# Liquid gallium on silicon: acoustic mismatch with three outgoing waves

A sound wave that arrives from a liquid at a solid surface sends out three waves: a reflected one in the liquid, a longitudinal one (L) and a shear one (T) in the solid. At one frequency and one angle there are three amplitudes and three boundary conditions. This small problem has a closed solution, and at one special angle the wave in the solid is shear alone. The thermal boundary conductance is a sum of such problems over frequency and angle.

## Model and conventions

The liquid fills $z<0$ and the solid fills $z>0$. Both are lossless continua with linear dispersion. The liquid has no viscosity, the solid is isotropic, and the interface is flat. Fields vary as $e^{i\omega(px-t)}$, where $p$ is the slowness along the surface. It is the same for all waves:

$$p=\frac{\sin\theta}{c_l}=\frac{\sin\theta_L}{c_L}=\frac{\sin\theta_T}{c_T}.$$

Angles are measured from the surface normal. The densities are $\rho_l$ and $\rho$. Shear waves polarized along $y$ are not excited, because the liquid exerts no force along $y$.

**Solid.** The compiled elastic constants of Si (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The isotropic model solid takes their Voigt averages,

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,$$

which give $\mu=$ 68.0 GPa and $\lambda=$ 52.5 GPa. With an assumed density $\rho=$ 2300 kg/m³, the speeds are

$$c_T=\sqrt{\mu/\rho},\qquad c_L=\sqrt{(\lambda+2\mu)/\rho},$$

or 5440 m/s and 9050 m/s.

**Liquid.** The model liquid that stands for Ga has an assumed density $\rho_l=$ 6000 kg/m³ and an assumed sound speed $c_l=$ 2900 m/s. All results below that use these numbers belong to the model contact.

## Three equations for three amplitudes

Let the incident pressure amplitude be 1 and the reflected one $r$. Newton's law in the liquid, $\rho_l\partial_t v_z=-\partial_z P$, gives at the surface

$$P=1+r,\qquad v_z=\frac{1-r}{Z},\qquad Z=\frac{\rho_l c_l}{\cos\theta}.$$

In the solid, let $a_L$ and $a_T$ be velocity amplitudes along the $(x,z)$ directions $(\sin\theta_L,\cos\theta_L)$ and $(\cos\theta_T,-\sin\theta_T)$. Hooke's law then gives

$$-\sigma_{zz}=\rho c_L\cos2\theta_T\,a_L-\rho c_T\sin2\theta_T\,a_T,$$

$$-\sigma_{xz}=\frac{\rho c_T^2}{c_L}\sin2\theta_L\,a_L+\rho c_T\cos2\theta_T\,a_T.$$

The first coefficient follows from $\lambda+2\mu\cos^2\theta_L=\rho c_L^2-2\rho c_T^2\sin^2\theta_L$ and the common slowness, which turn it into $\rho c_L^2\cos2\theta_T$ before division by $c_L$.

The boundary conditions are:

1. The normal velocity is continuous: $\cos\theta_L\,a_L-\sin\theta_T\,a_T=(1-r)/Z$.
2. The normal stress balances the pressure: $-\sigma_{zz}=1+r$.
3. The shear stress vanishes: $\sigma_{xz}=0$.

Since $(c_T/c_L)\sin2\theta_L=2\sin\theta_T\cos\theta_L$, condition 3 reads

$$a_T\cos2\theta_T=-2\sin\theta_T\cos\theta_L\,a_L .$$

Insert this in the normal velocity $v_z=\cos\theta_L a_L-\sin\theta_T a_T$ and use $\cos2\theta_T+2\sin^2\theta_T=1$. The result is

$$a_L=\frac{\cos2\theta_T}{\cos\theta_L}\,v_z,\qquad a_T=-2\sin\theta_T\,v_z .$$

The ratio of pressure to normal velocity is therefore the input impedance

$$Z_{\rm in}=Z_L\cos^22\theta_T+Z_T\sin^22\theta_T,\qquad Z_L=\frac{\rho c_L}{\cos\theta_L},\quad Z_T=\frac{\rho c_T}{\cos\theta_T}.$$

Conditions 1 and 2 now give $1+r=Z_{\rm in}(1-r)/Z$, hence

$$r=\frac{Z_{\rm in}-Z}{Z_{\rm in}+Z},\qquad v_z=\frac{2}{Z_{\rm in}+Z}.$$

The transmitted share of the energy is

$$\tau=1-|r|^2=\frac{4Z\,{\rm Re}\,Z_{\rm in}}{|Z_{\rm in}+Z|^2}.$$

While both solid waves propagate, the L wave carries the power $\frac12Z_L\cos^22\theta_T\,|v_z|^2$ per area away from the surface and the T wave carries $\frac12Z_T\sin^22\theta_T\,|v_z|^2$. The two terms of $Z_{\rm in}$ thus show how the transmitted energy divides.

## The smallest case: shear alone in the solid

Choose the incident angle so that $\theta_T=45^\circ$. Then $\cos2\theta_T=0$, and the closed solution becomes

$$a_L=0,\qquad a_T=-\sqrt2\,v_z,\qquad Z_{\rm in}=\sqrt2\,\rho c_T .$$

One liquid wave meets one shear wave. The longitudinal speed has dropped out, and

$$r=\frac{\sqrt2-z}{\sqrt2+z},\qquad \tau_{45}=\frac{4\sqrt2\,z}{(\sqrt2+z)^2},\qquad z=\frac{Z}{\rho c_T}.$$

For the model contact this ray arrives at $\theta=$ 22.1°. It has $r=$ −0.0300 and $\tau_{45}=$ 0.9991. More than 99 percent of its energy enters the solid, all of it as shear.

The reflection vanishes if $\rho_lc_l/\cos\theta=\sqrt2\rho c_T$. With $\sin\theta=c_l/(\sqrt2c_T)$, squaring gives the matching sound speed

$$c_l^*=\frac{\sqrt2\,\rho c_T}{\sqrt{\rho_l^2+\rho^2}} .$$

At the assumed densities this is 2750 m/s. A liquid with that speed would convert the 45° ray completely.

## Two critical angles

Put $s=\sin^2\theta_T=(pc_T)^2$ and $q=(c_T/c_L)^2$. The impedance in units of $\rho c_T$ is

$$\zeta(s)=\frac{Z_{\rm in}}{\rho c_T}=\frac{(1-2s)^2}{\sqrt{q-s}}+4s\sqrt{1-s}.$$

For the model solid $q=$ 0.361. Since $c_l<c_T<c_L$ here, there are two critical angles:

$$\sin\theta_1=\frac{c_l}{c_L},\qquad \sin\theta_2=\frac{c_l}{c_T},$$

with values 18.7° and 32.2°.

- **Below $\theta_1$** ($s<q$), both solid waves propagate and $\zeta$ is real.
- **Between $\theta_1$ and $\theta_2$** ($q<s<1$), the L wave decays into the solid. With the chosen time factor, decay requires $\sqrt{q-s}=+i\sqrt{s-q}$. The impedance is complex, and the T wave carries all the transmitted energy.
- **Above $\theta_2$** ($s>1$), $\sqrt{1-s}=+i\sqrt{s-1}$ as well. The impedance is imaginary while $Z$ is real, so $|r|=1$ and $\tau=0$. If $Z_{\rm in}$ vanishes in this range, $r=-1$, and again no energy is transmitted.

Four rays of the model contact show the sequence:

| $s=\sin^2\theta_T$ | $\theta$ (degrees) | $\tau$ | shear share of transmitted energy |
|---|---|---|---|
| 0 | 0 | 0.992 | 0 |
| 1/5 | 13.8 | 0.996 | 0.444 |
| 1/2 | 22.1 | 0.999 | 1 |
| 4/5 | 28.5 | 0.966 | 1 |

The 45° ray lies between the two critical angles because $q<1/2$. Its impedance is nevertheless real: the decaying L wave has zero amplitude.

## From rays to a conductance

Let $\Phi(T)$ be the heat flux that phonons of the liquid at temperature $T$ send into the solid. At equal temperatures the opposite flux must cancel it, so the net flux is $\Phi(T_l)-\Phi(T_s)$ and the conductance per area is $G=d\Phi/dT$. Here $T_l$ and $T_s$ are the temperatures of the phonons that arrive from the liquid and from the solid.

Count the liquid modes by their wave vector along the surface, $k=p\omega$. The normal group velocity cancels against the density of states along $z$, which leaves

$$G=\int\frac{d^2k}{(2\pi)^2}\int\frac{d\omega}{2\pi}\,\hbar\omega\,\frac{\partial n}{\partial T}\,\tau ,$$

where $n$ is the Bose function. Since $\tau$ depends on $p$ but not on $\omega$, the integral factorizes. With $d^2k=2\pi\omega^2p\,dp$, $p\,dp=ds/(2c_T^2)$ and $x=\hbar\omega/k_BT$,

$$G=\frac{k_B^4T^3}{8\pi^2\hbar^3c_T^2}\,J\,S,\qquad J=\int_0^{x_c}\frac{x^4e^x}{(e^x-1)^2}dx,\qquad S=\int_0^1\tau\,ds .$$

The upper limit of $S$ is 1 because $\tau=0$ beyond $\theta_2$. The top of the linear spectrum, $\omega_c$, enters as $x_c=\hbar\omega_c/k_BT$.

### Low temperature

For $x_c\to\infty$, $J=4\pi^4/15$ and

$$G=\frac{\pi^2k_B^4T^3}{30\,\hbar^3c_T^2}\,S .$$

As a check of the prefactor, let $\tau=1$ for every liquid ray. Then $S$ is replaced by $(c_T/c_l)^2$, and $G$ equals one quarter of $c_l$ times the heat capacity per volume of one phonon branch, as for a black wall.

The model contact has $S=$ 0.956, which gives $G/T^3=$ 329 W/(m² K⁴). This coefficient describes the continuum model with its parameters held fixed at low temperature.

### A warm contact

At 320 K, count the phonons up to an assumed cutoff of 1 THz. Then $x_c=$ 0.150, and the band contributes 4.67 × 10⁵ W/(m² K). For small $x$ the integrand of $J$ tends to $x^2$, so $J\to x_c^3/3$ and

$$G\to\frac{k_B\omega_c^3}{24\pi^2c_T^2}\,S .$$

The temperature has cancelled. For this band the simple expression agrees with the full integral within one percent. The $T^3$ law thus needs $k_BT\ll\hbar\omega_c$ as a premise.

## The soft-liquid limit

Define the impedance ratio $\varepsilon=\rho_lc_l/(\rho c_T)$, so that $z=\varepsilon/\cos\theta$. Let both $\varepsilon\to0$ and $c_l/c_T\to0$. All rays that the solid accepts then lie close to the normal in the liquid, $\cos\theta\to1$, and

$$\frac{\tau}{\varepsilon}=\frac{4\,{\rm Re}\,\zeta}{\cos\theta\,|\zeta+z|^2}\;\longrightarrow\;4\,{\rm Re}\frac1{\zeta}.$$

The limit may be taken under the integral. On $0\le s\le1$, ${\rm Re}\,\zeta\ge0$ gives $|\zeta+z|\ge|\zeta|$, and $|\zeta|$ has a positive minimum. Hence

$$G\to\frac{\pi^2}{30}\,F(q)\,\frac{\rho_lc_l}{\rho c_T^3}\,\frac{k_B^4T^3}{\hbar^3},\qquad F(q)=4\int_0^1{\rm Re}\frac{1}{\zeta(s)}\,ds .$$

The function $F$ depends on the ratio $c_L/c_T$ alone. Its values are:

| solid | $q$ | $F$ |
|---|---|---|
| $\lambda=\mu$ | 1/3 | 2.43 |
| $\lambda=2\mu$ | 1/4 | 2.36 |
| model Si | 0.361 | 2.46 |

All three lie between 1 and 4. Both conditions of the limit matter. If $\varepsilon\to0$ at fixed $c_l/c_T$, the factor $1/\cos\theta$ stays in the integral, and the result depends on $c_l/c_T$ too.

## One ray against the full sum

The smallest thermal model gives every ray with $0<s<1$ the transmission of the 45° ray and reflects all others. Its conductance has the closed form

$$G_1=\frac{\pi^2k_B^4T^3}{30\,\hbar^3c_T^2}\,\tau_{45}.$$

In the soft-liquid limit $\tau_{45}\to2\sqrt2\,\varepsilon$, so

$$G_1\to\frac{\sqrt2\,\pi^2}{15}\,\frac{\rho_lc_l}{\rho c_T^3}\,\frac{k_B^4T^3}{\hbar^3}.$$

This is the scaling of the general statement, with $F$ replaced by $2\sqrt2=$ 2.83. The other angles change the number but not the powers. For the model contact at its own impedance, $G_1/G=\tau_{45}/S=$ 1.05.

The soft-liquid formula itself does not suit this contact. Here $\varepsilon=$ 1.39, and the formula would require $S=\varepsilon F=$ 3.42. Since $\tau\le1$, however, $S$ cannot exceed 1.

To reach the limit, multiply the sound speed of the liquid by a factor $\eta$ at fixed density. Both $\varepsilon$ and $c_l/c_T$ then shrink by $\eta$:

| $\eta$ | $S$ | $S/(\varepsilon F)$ |
|---|---|---|
| 1 | 0.956 | 0.280 |
| 1/10 | 0.289 | 0.846 |
| 1/100 | 0.0336 | 0.983 |
| 1/1000 | 0.00341 | 0.998 |

In each row $\varepsilon$ is the reduced ratio. The last column rises toward 1, as the limit demands. For the Ga–Si model, use the full integral $S$ with the impedance $Z_{\rm in}$. For a liquid with small $\varepsilon$ and small $c_l/c_T$, use the scaling law with $F(q)$.

The transmission integral $S$ is plotted against the sound speed $c_l$ of the liquid, together with its soft-liquid limit $\varepsilon F$ and the one-ray value $\tau_{45}$; the densities $\rho_l=$ 6000 kg/m³ and $\rho=$ 2300 kg/m³ and the elastic constants of the model solid are held fixed. The full integral joins the soft-liquid line at small $c_l$ and bends away below it as $c_l$ grows. The single ray stays slightly above the full integral over the whole range and follows its bend.

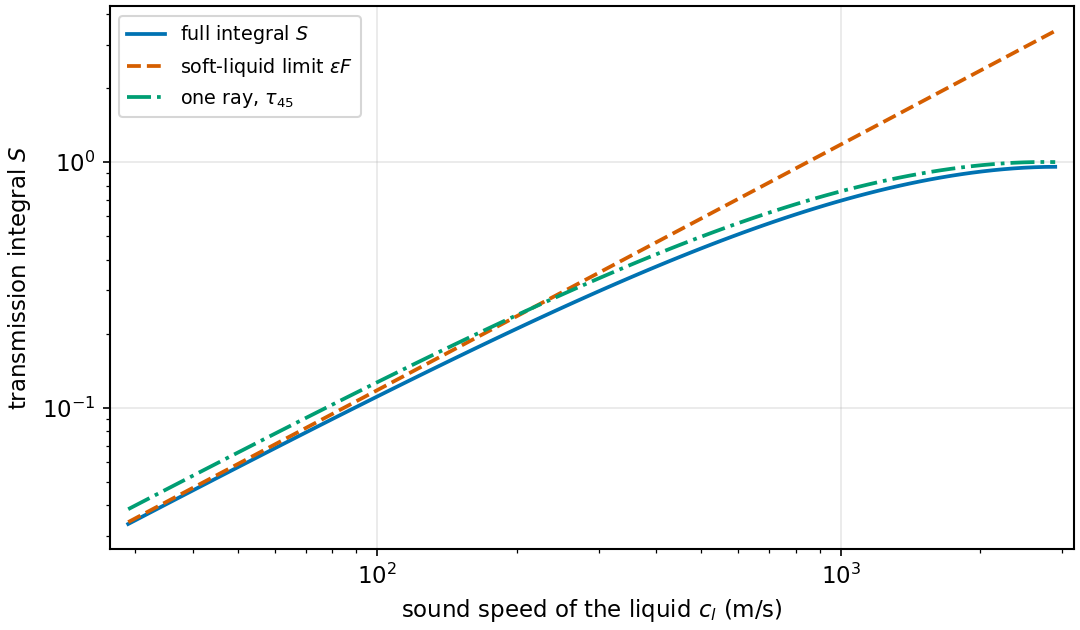

